# Projection analysis onto atomic spinors

A four-component calculation delivers molecular spinors. The aim here is to express them through spinors of the constituent atoms, count electrons atom by atom and shell by shell, and keep an account of what the atomic spinors cannot represent. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

**Molecular spinors.** A single determinant contains $N$ occupied, orthonormal four-component spinors $\psi_i$. Each has a two-component large part $L$ and a two-component small part $S$. The inner product sums over both:

$$
\langle\phi|\psi\rangle=\int\left(\phi^{L\dagger}\psi^{L}+\phi^{S\dagger}\psi^{S}\right)d^3r,\qquad \langle\psi_i|\psi_j\rangle=\delta_{ij}.
$$

**Reference spinors.** For every atom $A$ a finite set of four-component spinors $\phi_p$, $p\in A$, is computed for the isolated atom and placed at its nucleus. The references of all atoms together are normalised and linearly independent. Their overlap matrix is

$$
S_{pq}=\langle\phi_p|\phi_q\rangle=S_{qp}^*.
$$

As a superscript, $S$ labels the small part; from here on it otherwise denotes the overlap matrix.

**Polarisation part.** Each molecular spinor is written as

$$
\psi_i=\sum_p\phi_p\,c_{pi}+\psi_i^{\rm pol},\qquad \langle\phi_p|\psi_i^{\rm pol}\rangle=0\ \text{ for every }p. \tag{1}
$$

The orthogonality condition is part of the definition. Without it, any choice of $c_{pi}$ would satisfy the first equation with a suitable remainder.

## 2. The coefficients

**Predict:** which operation on (1) removes the unknown $\psi_i^{\rm pol}$?

Take the inner product with $\phi_p$ from the left. The polarisation term vanishes, and with

$$
b_{pi}=\langle\phi_p|\psi_i\rangle=\langle\phi_p^L|\psi_i^L\rangle+\langle\phi_p^S|\psi_i^S\rangle
$$

there remains

$$
b_{pi}=\sum_q S_{pq}c_{qi}. \tag{2}
$$

For any column $x\neq0$, linear independence gives

$$
x^\dagger Sx=\Big\|\sum_p\phi_px_p\Big\|^2>0 .
$$

Hence $S$ is positive definite and invertible, and (2) has the unique solution

$$
\boxed{c_i=S^{-1}b_i} \tag{3}
$$

where $c_i$ and $b_i$ are the columns belonging to $\psi_i$.

One coefficient $c_{pi}$ multiplies the large and the small part of $\phi_p$ together. Condition (1) therefore constrains the sum of the two overlaps:

$$
\langle\phi_p^L|\psi_i^{{\rm pol},L}\rangle=-\langle\phi_p^S|\psi_i^{{\rm pol},S}\rangle .
$$

**Predict:** could another set of coefficients $d$ leave a smaller remainder?

Write $\psi_i-\sum_p\phi_pd_p=\psi_i^{\rm pol}+\sum_p\phi_p(c_{pi}-d_p)$. The two terms on the right are orthogonal by (1), so their squared norms add:

$$
\Big\|\psi_i-\sum_p\phi_pd_p\Big\|^2=\|\psi_i^{\rm pol}\|^2+(c_i-d)^\dagger S(c_i-d). \tag{4}
$$

The last term is positive unless $d=c_i$. The coefficients (3) thus give the smallest remainder that the references allow.

## 3. The polarisation weight

**Predict:** what does (4) become for $d=0$?

The left side is $\langle\psi_i|\psi_i\rangle=1$, so

$$
1=w_i+c_i^\dagger Sc_i,\qquad w_i=\|\psi_i^{\rm pol}\|^2 .
$$

Inserting (3), and using $(S^{-1})^\dagger=S^{-1}$,

$$
c_i^\dagger Sc_i=b_i^\dagger S^{-1}SS^{-1}b_i=b_i^\dagger S^{-1}b_i .
$$

Therefore

$$
\boxed{w_i=1-b_i^\dagger S^{-1}b_i},\qquad 0\le w_i\le1. \tag{5}
$$

The lower bound holds because $w_i$ is a squared norm, the upper one because $S^{-1}$ is positive definite. The total polarisation population is $N_{\rm pol}=\sum_iw_i$.

## 4. Gross populations

Define the density matrix in the reference set,

$$
D_{pq}=\sum_{i=1}^{N}c_{pi}c_{qi}^*,\qquad D_{pq}=D_{qp}^* .
$$

The electrons carried by the projected parts of the spinors number

$$
\sum_ic_i^\dagger Sc_i=\sum_{pq}D_{pq}S_{qp}={\rm tr}(DS). \tag{6}
$$

**Predict:** the terms with $p\in A$ and $q\in B$ belong to two atoms. How can they be shared without preference?

The term with $p$ and $q$ exchanged is the complex conjugate:

$$
D_{qp}S_{pq}=(D_{pq}S_{qp})^* .
$$

The two together contribute $2\,{\rm Re}(D_{pq}S_{qp})$. Giving half to each atom defines the gross population

$$
\boxed{N_A={\rm Re}\sum_{p\in A}\sum_qD_{pq}S_{qp}} \tag{7}
$$

Here $q$ runs over all references. Summing over atoms gives ${\rm Re}\,{\rm tr}(DS)$. By (6) the trace is already real, and by (5) each of its terms is $1-w_i$. Hence

$$
\boxed{\sum_AN_A=N-N_{\rm pol}} \tag{8}
$$

**A shorter working formula.** The sum over $q$ in (7) can be carried out with (2):

$$
\sum_qc_{qi}^*S_{qp}=\Big(\sum_qS_{pq}c_{qi}\Big)^*=b_{pi}^* .
$$

The same definition applies to any subset $X$ of references, such as one shell of one atom:

$$
N_X={\rm Re}\sum_{p\in X}\sum_ic_{pi}\,b_{pi}^*. \tag{9}
$$

A population is thus a product of a coefficient and an overlap. It equals $|b|^2$ when $S$ is the unit matrix, since then $c=b$.

## 5. What the populations do not depend on

**Predict:** a unitary matrix $U$ mixes the occupied spinors among themselves. What happens to $N_X$?

The matrix $C$ with elements $c_{pi}$ becomes $CU$, because (3) is linear in the spinors. Then

$$
D=CC^\dagger\;\to\;CUU^\dagger C^\dagger=D,
$$

and every population is unchanged.

Next, replace the references inside each subset by independent linear combinations of themselves, $\phi_p'=\sum_q\phi_qT_{qp}$. The invertible matrix $T$ is block diagonal in the subsets. The overlaps and coefficients become

$$
S'=T^\dagger ST,\qquad C'=T^{-1}C,
$$

so that

$$
D'S'=T^{-1}D(T^{-1})^\dagger T^\dagger ST=T^{-1}(DS)T .
$$

Because $T$ is block diagonal, the trace over each diagonal block is conserved. The population of a complete $j$ shell is therefore independent of the axis along which its spinors are quantised.

## 6. Expectation values

Let $\Omega$ be a Hermitian one-electron operator that is defined on the references and on the occupied spinors. It may couple large and small parts. For the determinant,

$$
\langle\Omega\rangle=\sum_i\langle\psi_i|\Omega|\psi_i\rangle .
$$

**Predict:** insert (1) on both sides. Which products survive?

All of them, since $\Omega\psi_i^{\rm pol}$ need not be orthogonal to the references. With $\Omega_{qp}=\langle\phi_q|\Omega|\phi_p\rangle$ the products group into

$$
\boxed{\langle\Omega\rangle=\underbrace{\sum_A\sum_{p,q\in A}D_{pq}\Omega_{qp}}_{\text{intra-atomic}}+\underbrace{\sum_{A\ne B}\sum_{p\in A}\sum_{q\in B}D_{pq}\Omega_{qp}}_{\text{interatomic}}+\Omega_{\rm pol}} \tag{10}
$$

$$
\Omega_{\rm pol}=\sum_i\Big[2\,{\rm Re}\sum_pc_{pi}^*\langle\phi_p|\Omega|\psi_i^{\rm pol}\rangle+\langle\psi_i^{\rm pol}|\Omega|\psi_i^{\rm pol}\rangle\Big].
$$

The factor 2 Re collects the two mixed products, which are complex conjugates because $\Omega$ is Hermitian.

For $\Omega=1$ the mixed products vanish by (1), and $\Omega_{\rm pol}=N_{\rm pol}$. Equation (10) then reproduces (8), with the interatomic term as the overlap population.

## 7. The $6p_{1/2}$ to $6p_{3/2}$ ratio in a model of TlH

**The model.** Two electrons fill one bonding Kramers pair, a spinor $\psi$ and its time-reversed partner. The references are Tl $6p_{1/2}$, Tl $6p_{3/2}$ and H $1s$, labelled 1, 3 and H. Other electrons are left out, so the ratio refers to this bonding pair.

All spinors have a definite angular momentum projection $\omega$ along the molecular axis. Different $\omega$ are orthogonal, so $\psi$ with $\omega=1/2$ overlaps only with the $\omega=1/2$ members of the references.

**Predict:** what does the partner with $\omega=-1/2$ add?

Time reversal turns every inner product into its complex conjugate. The partner's $S$, $b$ and $c$ are the conjugates of those of $\psi$, and the real part in (9) is the same. Each population is therefore doubled.

**Solving for the coefficients.** The two Tl spinors are orthogonal because they differ in $j$ on one centre. With real overlaps $s_1=S_{1{\rm H}}$ and $s_3=S_{3{\rm H}}$, equation (2) reads

$$
b_1=c_1+s_1c_{\rm H},\qquad b_3=c_3+s_3c_{\rm H},\qquad b_{\rm H}=s_1c_1+s_3c_3+c_{\rm H}.
$$

Solve the first two for $c_1$ and $c_3$ and insert them in the third:

$$
c_{\rm H}=\frac{b_{\rm H}-s_1b_1-s_3b_3}{1-s_1^2-s_3^2},\qquad c_1=b_1-s_1c_{\rm H},\qquad c_3=b_3-s_3c_{\rm H}.
$$

By (9) the populations are $P_k=2c_kb_k$, and the ratio is

$$
r=\frac{P_1}{P_3}=\frac{c_1b_1}{c_3b_3}. \tag{11}
$$

**A yardstick.** Suppose that both $j$ shells share one radial function, that small parts are dropped, and that the Tl part of $\psi$ is $a\,p_0\alpha$, a pure $\sigma$ orbital with spin up. The Clebsch–Gordan coefficients give

$$
p_0\alpha=g_1\phi_1+g_3\phi_3,\qquad g_1^2=\tfrac13,\quad g_3^2=\tfrac23,
$$

with phases chosen so that $g_1,g_3>0$. Let H $1s$ have spin up too, and let $\sigma$ be its real overlap with $p_0\alpha$. Then $s_k=g_k\sigma$ and $c_k=g_ka$, and for real $a$ and $c_{\rm H}$

$$
c_kb_k=g_k^2\,a\,(a+\sigma c_{\rm H})\quad\Rightarrow\quad r=\tfrac12 .
$$

**Numbers.** The assumed reference overlaps are $s_1=$ 0.2 and $s_3=$ 0.3. The large and small contributions to $b$ in the table are assumed as well; the last three columns follow from them.

| Reference | $b^L$ (assumed) | $b^S$ (assumed) | $b$ | $c$ | $P$ |
|---|---|---|---|---|---|
| Tl $6p_{1/2}$ | 0.568 | 0.002 | 0.570 | 0.450 | 0.513 |
| Tl $6p_{3/2}$ | 0.579 | 0.001 | 0.580 | 0.400 | 0.464 |
| H $1s$ | 0.81 | 0 | 0.810 | 0.600 | 0.972 |

**Predict:** $b_1$ is smaller than $b_3$. Does $6p_{1/2}$ then have the smaller population?

It does not. The $6p_{3/2}$ spinor overlaps more with H $1s$, so more of $b_3$ comes from the hydrogen part of $\psi$. Removing it leaves $c_1>c_3$, and (11) gives

$$
r=\frac{P_1}{P_3}=\text{1.11} .
$$

Squared overlaps would have given $b_1^2/b_3^2=$ 0.966, with the order reversed. They would also have counted 2.63 electrons in a pair that holds 2.

The population ratio $r$ climbs as $s_3$ grows, while the ratio of squared overlaps stays level below 1. Both are plotted against $s_3$, with $s_1=$ 0.2, $b_1=$ 0.570, $b_3=$ 0.580 and $b_{\rm H}=$ 0.810 held fixed. Over the whole range shown, the two measures put the $6p$ shells in opposite order.

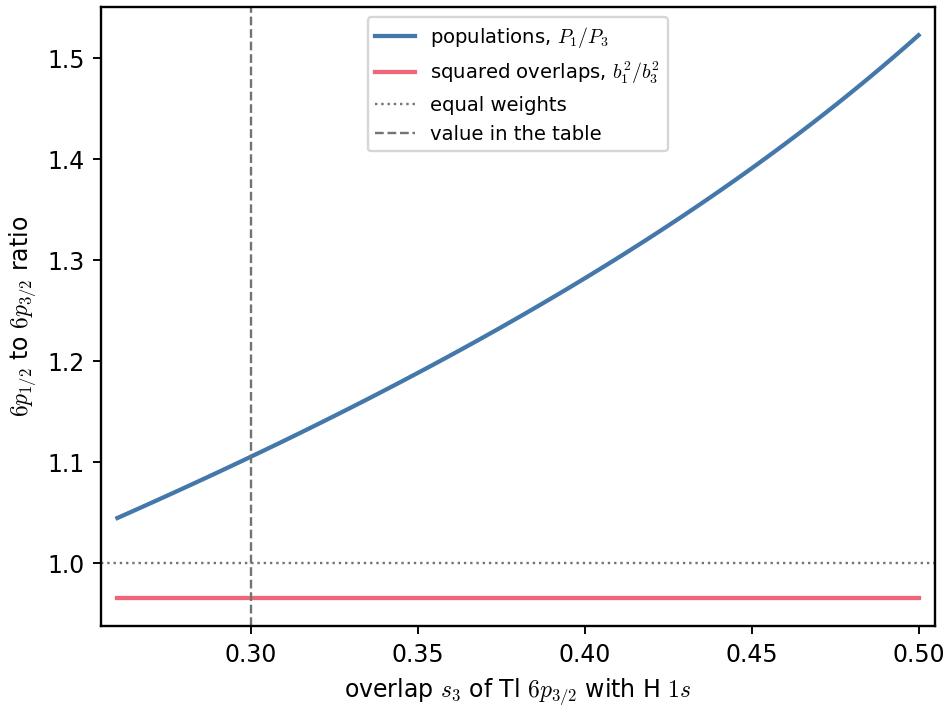

**Closing the account.** The polarisation weight per spinor is

$$
w=1-b_1c_1-b_3c_3-b_{\rm H}c_{\rm H}=\text{0.0255},
$$

which makes $N_{\rm pol}=2w=$ 0.0510. Equation (10) with $\Omega=1$ divides the two electrons as follows:

| Part | Expression | Electrons |
|---|---|---|
| Intra-atomic, Tl | $2(c_1^2+c_3^2)$ | 0.725 |
| Intra-atomic, H | $2c_{\rm H}^2$ | 0.720 |
| Interatomic | $4c_{\rm H}(s_1c_1+s_3c_3)$ | 0.504 |
| Polarisation | $2w$ | 0.0510 |

The parts add to 2. In this model the bonding pair has a $6p_{1/2}$ to $6p_{3/2}$ ratio of 1.11, above the value $1/2$ of the pure $\sigma$ orbital.